RIPPLE CANCELLATION IN AN N-PHASE BUCK CONVERTER

Conventions

A buck converter phase consists of two switches and an inductor. The upper switch connects the switch node to the input voltage Vin; the lower switch connects it to ground. The inductor, of inductance L, runs from the switch node to the output at voltage Vout. N such phases share one input and one output.

These premises hold throughout:

• The switches are ideal, carry current in both directions, and exactly one switch of each phase is closed at any time.
• The inductors have no resistance and no mutual coupling.
• Vin and Vout are constant in time, and the converter is in periodic steady state.
• Each phase switches at frequency f, with period T = 1/f. Its upper switch is closed for a time DT in each period, with 0 < D < 1. D is the duty cycle.
• Phase j, with j = 0, 1, ..., N − 1, starts its on-time at jT/N. This is what "equally interleaved" means.

Current counts as positive when it flows toward the output. "Ripple" means the peak-to-peak value, maximum minus minimum. At each stop marked PREDICT, write down your answer before reading on.

PROBLEM 1. One phase alone

Find Vout in terms of D, and the ripple ΔI₁ of one inductor current. Then write the current at every instant of the period.

PREDICT: during the on-time the inductor voltage is Vin − Vout, and during the off-time it is −Vout. What must be true of these two voltages if the current repeats every period?

Solution

The inductor obeys L di/dt = voltage across it. A periodic current has zero net change over a period, so the inductor voltage must average to zero:

(Vin − Vout) DT − Vout (1 − D)T = 0, which gives Vout = D Vin.

With this value the current rises at the rate (1 − D)Vin/L for a time DT, then falls at the rate D Vin/L for a time (1 − D)T. The rise is the ripple:

ΔI₁ = [(1 − D)Vin/L] · DT = Vin D(1 − D)/(L f).

The fall has the same size, as it must.

Let w be the fraction of the period that has passed since the phase turned on, 0 ≤ w < 1. Measured from its own minimum, the current is (Vin/(L f))(1 − D)w during the on-time and (Vin/(L f))D(1 − w) during the off-time. The difference of the two expressions is

(1 − D)w − D(1 − w) = w − D,

so the first is the smaller one for w < D and the second for w > D. One formula therefore covers the whole period:

i(w) − i_min = (Vin/(L f)) · min[(1 − D)w, D(1 − w)].

Problem 7 uses this formula to add up a full set of phases directly.

PROBLEM 2. Two phases, half a period apart

Take N = 2. Find the ripple of the summed current for D < 1/2, for D = 1/2 and for D > 1/2.

PREDICT: at D = 1/2, one phase turns on at the instant the other turns off. What does the summed current do?

Solution

Add the two inductor equations. If k upper switches are closed, the sum of the two switch-node voltages is k Vin, so the summed current I obeys

L dI/dt = k Vin − 2Vout = (k − 2D)Vin.

Case D < 1/2. The on-times do not overlap, so k is 1 or 0. While k = 1 the current rises at the rate (1 − 2D)Vin/L, and each such interval lasts DT. The ripple is

ΔI = Vin D(1 − 2D)/(L f).

Case D = 1/2. Exactly one upper switch is closed at any time, so k = 1 and dI/dt = (1 − 1)Vin/L = 0. The summed current is constant, although each phase current still has the ripple found in Problem 1.

Case D > 1/2. Now k is 2 or 1. Each on-time outlasts the half period by (D − 1/2)T, and during this overlap k = 2. The current then rises at the rate (2 − 2D)Vin/L, so

ΔI = Vin (2D − 1)(1 − D)/(L f).

The two formulas look different, but they share a form. Let x be the fractional part of 2D. For D < 1/2 it is x = 2D, and for D > 1/2 it is x = 2D − 1. In both cases

ΔI = Vin x(1 − x)/(2L f).

At D = 1/2, x = 0 and the formula gives zero, as found.

PROBLEM 3. How many phases are on?

For general N, write

N D = m + x, with m a whole number and 0 ≤ x < 1.

Thus m is the integer part of N D and x its fractional part. Find the number k(t) of upper switches that are closed at time t.

PREDICT: the average of k over a period must be N D, because each phase contributes D. If N D lies between two whole numbers, which values would you expect k to take?

Solution

At time t, phase j has completed the fraction w_j of its period, where w_j is the fractional part of t/T − j/N. The N values w_j are spaced evenly by 1/N around the unit interval. Let s be the fractional part of N t/T. Then the set of all w_j is

s/N, (s + 1)/N, ..., (s + N − 1)/N.

A phase is on when its w is below D. For the member (s + i)/N this condition reads

s + i < N D = m + x.

• The members i = 0, ..., m − 1 satisfy it for every s, because s + i < 1 + (m − 1) = m. That makes m phases.
• The member i = m satisfies it when s < x.
• The members i ≥ m + 1 never satisfy it, because s + i ≥ m + 1 > m + x.

Since D < 1, m is at most N − 1, so the member i = m does exist. The count is

k = m + 1 for 0 ≤ s < x,
k = m for x ≤ s < 1.

The variable s runs from 0 to 1 in a time T/N. The count therefore repeats N times per switching period. In each repetition it stays at m + 1 for a time xT/N and at m for a time (1 − x)T/N. Its average is (m + 1)x + m(1 − x) = m + x = N D, as predicted.

PROBLEM 4. The ripple of the sum

Find the ripple ΔI of the summed current of N phases, and the duty cycles at which it vanishes.

PREDICT: you know the two values of k and how long each lasts. Which single product gives the ripple?

Solution

Adding the N inductor equations gives

L dI/dt = k Vin − N Vout = (k − N D)Vin = (k − m − x)Vin.

Insert the two values of k:

k = m + 1: dI/dt = +(1 − x)Vin/L, for a time xT/N;
k = m: dI/dt = −x Vin/L, for a time (1 − x)T/N.

The current rises once and falls once in each interval T/N. The rise is

(1 − x)(Vin/L) · x/(N f),

and the fall is x(Vin/L) · (1 − x)/(N f), which is equal to it. Hence

ΔI = Vin x(1 − x)/(N L f), x = fractional part of N D.

On 0 ≤ x < 1 the product x(1 − x) is zero at x = 0 and positive elsewhere. Under the stated premises the ripple of the sum therefore vanishes exactly when N D is an integer, that is, at D = 1/N, 2/N, ..., (N − 1)/N. At these points k stays at N D, and the summed voltage across the inductors is zero at every instant.

Compare the result with Problem 1. It is the ripple of a single phase with the same Vin and the same L, but with duty cycle x and switching frequency N f. The inductance in this comparison is L, not L/N.

Setting N = 1 gives x = D and returns ΔI₁. Setting N = 2 returns Problem 2.

PROBLEM 5. The same result from harmonics

Derive the equivalence with a single phase again, this time from the Fourier series of the switch-node voltages. Which harmonics of f survive in the sum?

PREDICT: a delay of jT/N turns the nth harmonic of phase j by the angle 2πnj/N. For which n do all N phases point the same way?

Solution

Write the switch-node voltage of phase 0 as Vin times the sum over n of c_n exp(2πi n f t). For n ≠ 0 the coefficient is an integral over the on-time, with u = t/T:

c_n = ∫ from 0 to D of exp(−2πi n u) du = [1 − exp(−2πi n D)]/(2πi n).

Phase j has the coefficient c_n exp(−2πi n j/N). Adding all phases multiplies c_n by

Σ over j = 0 ... N − 1 of exp(−2πi n j/N).

If n is a multiple of N, every term is 1 and the sum is N. Otherwise it is a geometric series whose ratio r = exp(−2πi n/N) differs from 1 while r^N = 1, so the sum (1 − r^N)/(1 − r) is zero. Harmonics that are not multiples of N cancel for every duty cycle.

For the survivors put n = qN. Their summed coefficient is

b_q = N c_(qN) = [1 − exp(−2πi q N D)]/(2πi q) = [1 − exp(−2πi q x)]/(2πi q).

The last step uses N D = m + x and exp(−2πi q m) = 1. The b_q are the coefficients of one pulse train with height Vin, duty cycle x and frequency N f. This is the equivalent single phase of Problem 4.

PREDICT: what happens to b_q when x = 0?

Every b_q is then zero, so the surviving harmonics vanish too. Full cancellation has two parts: the interleaving removes the harmonics that are not multiples of N, and the choice of duty cycle removes the rest.

The series also yields the size of the ripple. To obtain the current, divide each voltage harmonic by L and by 2πi q N f. The rise from s = 0 to s = x is then

ΔI = (Vin/(N L f)) Σ over q ≠ 0 of b_q [exp(2πi q x) − 1]/(2πi q).

The product of the two brackets is 2cos(2πqx) − 2 = −4 sin²(πqx), and the two denominators multiply to −4π²q². The terms for q and −q are equal, so

ΔI = (Vin/(N L f)) Σ over q ≥ 1 of 2 sin²(πqx)/(π²q²).

Comparison with Problem 4 shows that the series equals x(1 − x). Test it at x = 1/2: the even terms vanish, the odd ones add to (2/π²)(1 + 1/9 + 1/25 + ...) = (2/π²)(π²/8) = 1/4, and x(1 − x) is 1/4 as well.

PROBLEM 6. Worst case, and a small miss

(a) With Vin, L, f and N fixed, what is the largest ripple over all duty cycles?
(b) The output is set to Vout = p Vin/N + δ, where p is one of 1, ..., N − 1 and |δ| < Vin/N. What is the ripple as a function of δ?

PREDICT: doubling N halves the worst-case ripple. Does it also halve the ripple caused by a very small miss δ?

Solution

(a) Complete the square: x(1 − x) = 1/4 − (x − 1/2)². The maximum is 1/4, at x = 1/2, so

ΔI_max = Vin/(4N L f).

It occurs midway between neighbouring multiples of 1/N, at D = (m + 1/2)/N.

(b) Here N D = N Vout/Vin = p + Nδ/Vin. For δ ≥ 0 the fractional part is x = Nδ/Vin. For δ < 0 it is x = 1 − N|δ|/Vin. The product x(1 − x) is the same in both cases, and

ΔI = |δ| (1 − N|δ|/Vin)/(L f).

As δ approaches zero, ΔI/|δ| approaches 1/(L f), which does not contain N. The prediction "halved" is therefore wrong for a very small miss. More phases bring the nulls closer together and lower the peaks between them, but the ripple leaves each null with the same initial slope.

The curves for 2, 4 and 8 phases all leave the null along the same straight line, ΔI = |δ|/(L f), and bend away from it sooner when there are more phases. Plotted is the ripple of the sum against the size of the miss, with Vin, L and f held fixed. The eight-phase curve returns to zero at the right edge, where its next null lies.

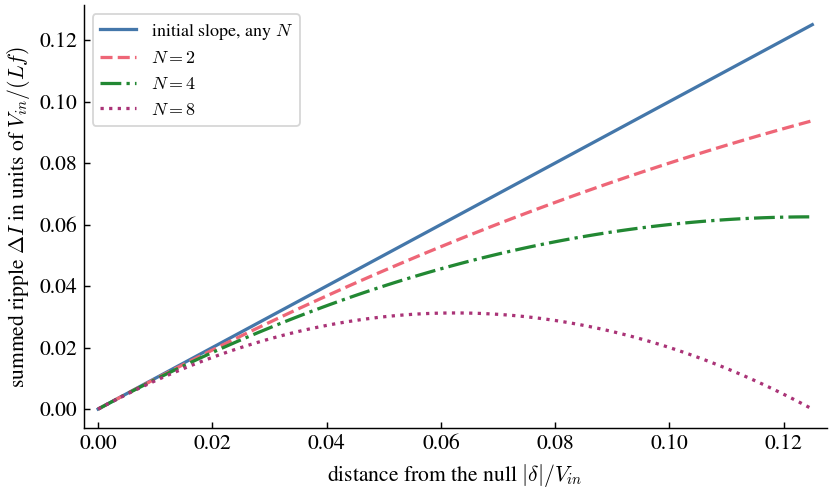

PROBLEM 7. A sixteen-phase regulator at 140 MHz

A model regulator has N = 16 phases with uncoupled package inductors, and each phase switches at f = 140 MHz. Assumed parameters of the model are Vin = 1.8 V, Vout = 1.0 V and L = 1.5 nH per phase.

(a) Find the ripple of one phase and of the summed current.
(b) Confirm the sum by adding the sixteen triangular currents.
(c) Which output voltage nearest to the set value gives zero ripple?
(d) Eight phases are switched off, and the remaining 8 are re-timed to equal spacing. What is the new ripple?

PREDICT: before calculating, find N D and decide whether the set point lies near a null or near a peak.

Solution

(a) The duty cycle is D = Vout/Vin = 0.5556, and N D = 8.889. Hence m = 8 and x = 0.889. One phase has the ripple

ΔI₁ = Vin D(1 − D)/(L f) = 2.12 A.

The summed current has the ripple

ΔI = Vin x(1 − x)/(N L f) = 52.9 mA,

at the frequency N f = 2.24 GHz. The ratio ΔI/ΔI₁ is 0.0250. For comparison, the worst case over all duty cycles is Vin/(4N L f) = 134 mA.

The time picture of Problem 4 gives the same value. For 397 ps, 9 phases are on and the sum rises at 0.133 A/ns. For the next 49.6 ps, 8 phases are on and the sum falls back.

(b) By Problem 4 the sum is lowest at s = 0 and highest at s = x. At these instants the phases have completed the fractions (s + i)/N of their periods, i = 0, ..., N − 1. Insert them into the formula for i(w) from Problem 1 and add. Each current is measured from its own minimum:

at s = 0: 16.9048 A
at s = x: 16.9577 A

The difference is 52.9 mA, the value found in (a).

PREDICT: x is above 1/2. Is the nearest null above or below the set output voltage?

(c) Because x > 1/2, the nearest integer to N D is m + 1 = 9, and the null lies above the set point:

Vout = (m + 1)Vin/N = 1.0125 V.

The set point misses it by |δ| = 12.5 mV. The formula of Problem 6 then gives ΔI = |δ|(1 − N|δ|/Vin)/(L f) = 52.9 mA, in agreement with (a).

(d) The duty cycle is unchanged, because Vout = D Vin does not involve the number of phases. The product of phase number and duty cycle is now 4.444, so the fractional part becomes 0.444. The ripple is

ΔI = 265 mA,

which is 5 times the sixteen-phase value. The factor 1/N in the formula accounts for a factor of 2. The remaining factor, 2.50, comes from x(1 − x), because the new set point lies farther from a null on the scale of x.